**The statement.** A cold wafer of thickness $d$ and density $\rho_s$ enters saturated vapour of temperature $T_v$ at the uniform temperature $T_0<T_v$. Condensation on both faces is its sole source of heat. Until the wafer is warm, the condensate formed per unit face area, averaged over the two faces, is at most

$$m^*=\frac{\rho_s c_s d\,(T_v-T_0)}{2L}.$$

Here $L$ is the specific enthalpy of vaporisation at $T_v$, and $c_s$ is the mean specific heat of the solid between the two temperatures,

$$c_s=\frac{1}{\Delta T}\int_{T_0}^{T_v}c(T)\,dT,\qquad \Delta T=T_v-T_0 .$$

The comments below supply the steps behind this line.

### 1. On "heated only by condensation"

The premises are these.

- The vapour is pure, saturated and held at constant pressure, so a liquid surface in contact with it is at $T_v$.
- No liquid enters with the wafer. The wafer exchanges no heat with a holder and none by radiation.
- The liquid has a constant specific heat $c_l$. The solid has constant density and $c(T)>0$.
- Kinetic energy, gravitational energy, viscous heating and surface energy are left out of the balance.

Neither a smooth film nor a uniform wafer temperature is assumed for the bound. The condensate may form drops, run off or stay.

### 2. On the temperatures that can occur

The wafer starts at $T_0$, each new parcel of liquid starts at $T_v$, and the liquid surface stays at $T_v$. There is no heat source inside the solid or the liquid. The maximum principle for heat conduction, with or without flow of the liquid, then gives

$$T_0\le T\le T_v$$

everywhere in the wafer and its condensate.

This also fixes the direction of the phase change. Since no point below the liquid surface is hotter than the surface, heat flows from the surface inwards or not at all. The latent heat supplies this flow, so liquid forms and does not evaporate.

### 3. On what is being counted

Let $A$ be the area of one face, and let $M(t)$ be the whole mass condensed on the wafer up to time $t$. It includes liquid that has already run off and liquid formed on the rim. Define

$$\mu(t)=\frac{M(t)}{2A}.$$

This is a produced amount per unit face area, not the amount present at time $t$. The two coincide if nothing drains and the rim collects nothing.

### 4. On the enthalpy balance

Take as the system the wafer together with the liquid now on it. Vapour enters this system and drained liquid leaves it. At constant pressure, the enthalpy gained by the system equals the enthalpy brought in minus the enthalpy carried out.

Choose liquid at $T_v$ as the zero of enthalpy. Then, per unit mass,

$$h_{\text{vapour}}=L,\qquad h_{\text{liquid}}(T)=-c_l\,(T_v-T).$$

Let $Q_s(t)$ be the enthalpy gained by the solid. The balance from the start to time $t$ reads

$$Q_s-c_l\int_{\text{on wafer}}(T_v-T)\,dm
= LM+c_l\int_{\text{drained}}(T_v-T)\,dm .$$

In the first integral $T$ is the present temperature of the retained liquid. In the second it is the temperature at which each parcel left. Moving the first integral to the right gives

$$Q_s=LM+c_l S,\qquad S=\int_{\text{all condensate}}(T_v-T)\,dm .$$

The sign matters. Condensate colder than $T_v$ has given up its latent heat and some sensible heat as well. It therefore warms the wafer by more than $L$ per unit mass.

### 5. From the balance to the bound

By comment 2 every term in $S$ is non-negative, so $S\ge0$ and

$$LM\le Q_s .$$

The heat taken up by the solid is

$$Q_s=\rho_s\int_{\text{wafer}}\left[\int_{T_0}^{T(\mathbf r,t)}c(T')\,dT'\right]dV .$$

Since $c>0$ and $T(\mathbf r,t)\le T_v$, the inner integral is at most $c_s\Delta T$. The wafer volume is $Ad$. Hence

$$LM\le\rho_s c_s\,dA\,\Delta T .$$

Division by $2AL$ gives the result:

$$\boxed{\;\mu\le m^*=\frac{\rho_s c_s d\,\Delta T}{2L}\;}$$

The sensible heat of the condensate has not been neglected here. Its sign is known, and dropping it can only raise the estimate of $\mu$. The thermal conductivity of the wafer does not appear, because the bound uses the heat stored at the end and not the rate of its arrival.

Equality requires two things: the whole wafer has reached $T_v$, and $S=0$. The second condition holds if all drained liquid left at $T_v$ and all liquid still on the wafer is at $T_v$.

### 6. On the factor 2

The thickness $d$ stores heat for two faces. If the faces collect $m_1$ and $m_2$ per unit area, the derivation bounds their sum:

$$m_1+m_2\le\frac{M}{A}\le 2m^* .$$

The first inequality allows for condensate on the rim. Thus the mean of $m_1$ and $m_2$ is at most $m^*$, with or without rim condensation.

For equal faces, each collects at most $m^*$. For unequal faces, one may exceed $m^*$ while the other falls short. If one face and the rim are kept free of condensate, the remaining face has the bound $2m^*$.

### 7. On the temperature at which $L$ is taken

The wafer is cold, which can suggest the latent heat at $T_0$. The balance calls for the value at $T_v$, because vapour enters at $T_v$ and the reference liquid is at $T_v$.

A detour through $T_0$ gives the same answer. Let the vapour have constant specific heat $c_g$, and let the enthalpies of vapour and liquid be independent of pressure. Kirchhoff's relation $dL/dT=c_g-c_l$ gives

$$L(T_0)=L(T_v)+(c_l-c_g)\Delta T .$$

Now cool the vapour to $T_0$, condense it there, and warm the liquid back to $T_v$. The net heat released per unit mass is

$$c_g\Delta T+L(T_0)-c_l\Delta T=L(T_v).$$

Putting $L(T_0)$ into $m^*$ without the other two terms would mix two paths.

### 8. On how far below the limit the amount can fall

Suppose the whole wafer has reached $T_v$. Then $Q_s=\rho_s c_s dA\Delta T$. Comment 2 also gives $T_v-T\le\Delta T$ for each parcel, so $S\le M\Delta T$. The balance becomes

$$\rho_s c_s dA\,\Delta T\le M(L+c_l\Delta T).$$

With the dimensionless ratio

$$J=\frac{c_l\Delta T}{L},$$

the amount collected by a fully warmed wafer lies in the interval

$$\frac{m^*}{1+J}\le\mu\le m^* .$$

The lower end corresponds to all condensate leaving at $T_0$. The upper end corresponds to all condensate finishing at $T_v$.

### 9. On a film that stays

A retained film is colder than $T_v$ while the wafer warms, yet the final amount is $m^*$. The following model shows how both can be true.

Let $c$ be constant, so that it equals $c_s$. Let the wafer have a uniform temperature $T$, let both faces carry the same film, and let the rim collect nothing. Take the temperature across the film as linear, from $T$ at the solid to $T_v$ at the liquid surface. Its mean deficit is $(T_v-T)/2$, so the balance per unit face area pair is

$$\rho_s c_s d\,(T-T_0)=2\mu L+2\mu c_l\,\frac{T_v-T}{2}.$$

Solving for the film mass gives

$$\mu(T)=\frac{\rho_s c_s d\,(T-T_0)}{2L+c_l(T_v-T)} .$$

While $T<T_v$, the second term in the denominator keeps $\mu$ below the value obtained from latent heat alone. As $T$ rises the numerator grows and the denominator shrinks, so $\mu$ grows. At $T=T_v$ the second term vanishes and $\mu=m^*$.

The film thus lends sensible heat to the wafer early on. Further condensation repays that heat when the film warms to $T_v$.

### 10. On a film that drains

Drained liquid does not return for rewarming, so its sensible heat stays with the wafer. Keep the uniform wafer temperature, constant $c_s$ and dry rim of comment 9. Let the liquid drain so fast that the mass and heat content of the film present at any moment may be left out. Let the liquid leave with the mean deficit

$$T_v-T_{\text{out}}=\varphi\,(T_v-T),\qquad 0<\varphi\le1,$$

where $\varphi$ is constant. Each increment of condensate then obeys

$$\rho_s c_s d\,dT=2\left[L+\varphi c_l(T_v-T)\right]d\mu .$$

Integrate from $T_0$ to $T_v$, with $u=T_v-T$:

$$\mu_\varphi=\frac{\rho_s c_s d}{2}\int_0^{\Delta T}\frac{du}{L+\varphi c_l u}
=m^*\,\frac{\ln(1+\varphi J)}{\varphi J}.$$

The equivalent form

$$\frac{\mu_\varphi}{m^*}=\int_0^1\frac{ds}{1+\varphi Js}$$

shows that $\mu_\varphi$ falls as $\varphi$ rises and tends to $m^*$ as $\varphi\to0$. For $\varphi\le1$ the integrand is at least $1/(1+J)$, in agreement with comment 8.

A laminar film on a vertical wafer supplies a value of $\varphi$. Let $\eta$ run from 0 at the solid to 1 at the liquid surface. With constant density and viscosity, no slip at the solid, no shear at the surface and negligible inertia as a premise, the velocity is proportional to $2\eta-\eta^2$. Take the temperature deficit as linear, proportional to $1-\eta$. The average must be weighted by the flow, because faster layers carry more liquid away:

$$\varphi=\frac{\int_0^1(2\eta-\eta^2)(1-\eta)\,d\eta}{\int_0^1(2\eta-\eta^2)\,d\eta}
=\frac{1/4}{2/3}=\frac38 .$$

### 11. On the time needed to reach the limit

The bound contains no time. A second model shows how the limit can be approached. Keep the retained film of comment 9, but set $c_l=0$. With no heat stored in the liquid, conduction across a flat film gives a linear temperature profile.

Let $\delta$ be the film thickness on each face, $\rho_l$ the liquid density and $k_l$ its thermal conductivity. Write $\delta^*=m^*/\rho_l$ and $x=\delta/\delta^*$. The heat balance gives

$$T_v-T=\Delta T\,(1-x).$$

The latent heat released at the liquid surface is conducted through the film:

$$\rho_l L\,\frac{d\delta}{dt}=\frac{k_l(T_v-T)}{\delta}.$$

Substitution of $\delta=x\delta^*$ leads to

$$\frac{x}{1-x}\,\frac{dx}{dt}=\frac1\tau,\qquad
\tau=\frac{\rho_l L\,\delta^{*2}}{k_l\Delta T}.$$

With $x=0$ at $t=0$, integration gives

$$-x-\ln(1-x)=\frac t\tau .$$

The left side diverges as $x\to1$. In this model every finite time has $x<1$, and the limit is approached asymptotically. Growth slows for two reasons visible in the equation: the film resistance rises with $x$, and the temperature difference falls as $1-x$.

### 12. On the specific heat of the solid

The mean $c_s$ can be obtained from a Debye temperature $\Theta$ if the solid is modelled as a Debye solid with constant $\Theta$, and if its enthalpy rise is set equal to the rise of its vibrational energy. Apart from a constant zero-point term, the energy per atom is

$$u(T)=9k_BT\left(\frac{T}{\Theta}\right)^3\int_0^{\Theta/T}\frac{x^3}{e^x-1}\,dx ,$$

where $x$ is now an integration variable. For atoms of mass $m_a$,

$$c_s=\frac{u(T_v)-u(T_0)}{m_a\,\Delta T}.$$

The zero-point term cancels in the difference. Using the two end energies includes the variation of $c(T)$ over the whole interval.

### 13. Numerical illustration: a silicon wafer in isopropanol vapour

A wafer of thickness 775 µm enters at 20 °C, and the vapour is at 82 °C. The difference is $\Delta T=$ 62 K.

For silicon, the compiled Debye temperature is 645 K (Råsander 2015), and the atomic mass is 28.085 amu. Comment 12 gives $c_s=$ 733 J/(kg K). The density of the model wafer is assumed to be 2300 kg/m³.

The model liquid standing for isopropanol has the assumed values $L=$ 650 J/g, $c_l=$ 3 J/(g K) and $\rho_l=$ 750 kg/m³. The results below are therefore those of the model.

The heat needed per unit area of wafer, counting one face area, is

$$\rho_s c_s d\,\Delta T=\text{81.1 kJ/m}^2 .$$

Half of this heat is assigned to each face. Division by $L$ gives

$$m^*=\text{62.4 g/m}^2$$

per face. If all of it stayed as a uniform film, that film would be 83.1 µm thick on each face.

The sensible-heat ratio is $J=$ 0.286. The resulting amounts for a fully warmed wafer are:

| Fate of the condensate | Amount per face (g/m²) | Fraction of $m^*$ |
|---|---:|---:|
| Retained until it reaches $T_v$ | 62.4 | 1 |
| Drained as the laminar film of comment 10 | 59.2 | 0.950 |
| Drained at the current wafer temperature, $\varphi=1$ | 54.8 | 0.879 |
| Lower bound of comment 8 | 48.5 | 0.778 |

The first row is the heat-capacity limit. The other rows are smaller because drained liquid leaves part of its sensible heat in the wafer.

How far below $m^*$ can the amount on a fully warmed wafer fall as the sensible-heat ratio $J$ grows? The plot shows $\mu/m^*$ for the four rows of the table, with $\varphi=3/8$ for the laminar film and the model value $J=$ 0.286 marked. The two drainage curves and the lower bound all start near the limit at small $J$ and spread apart as $J$ rises, with the laminar film staying closest to $m^*$.

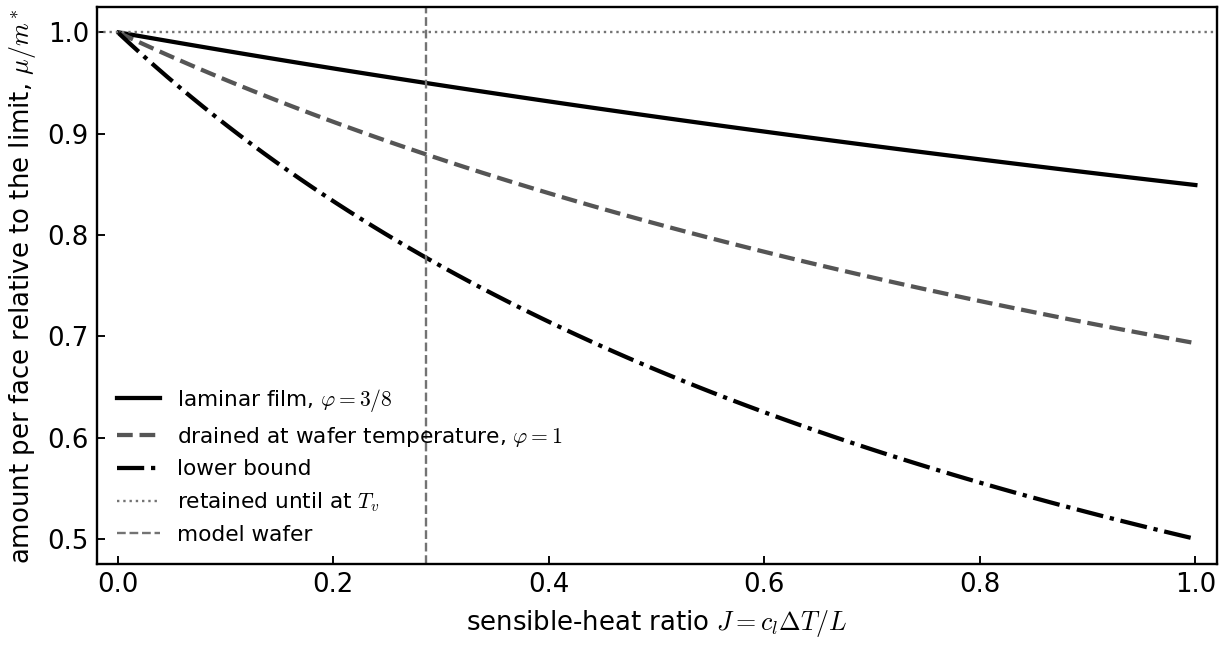

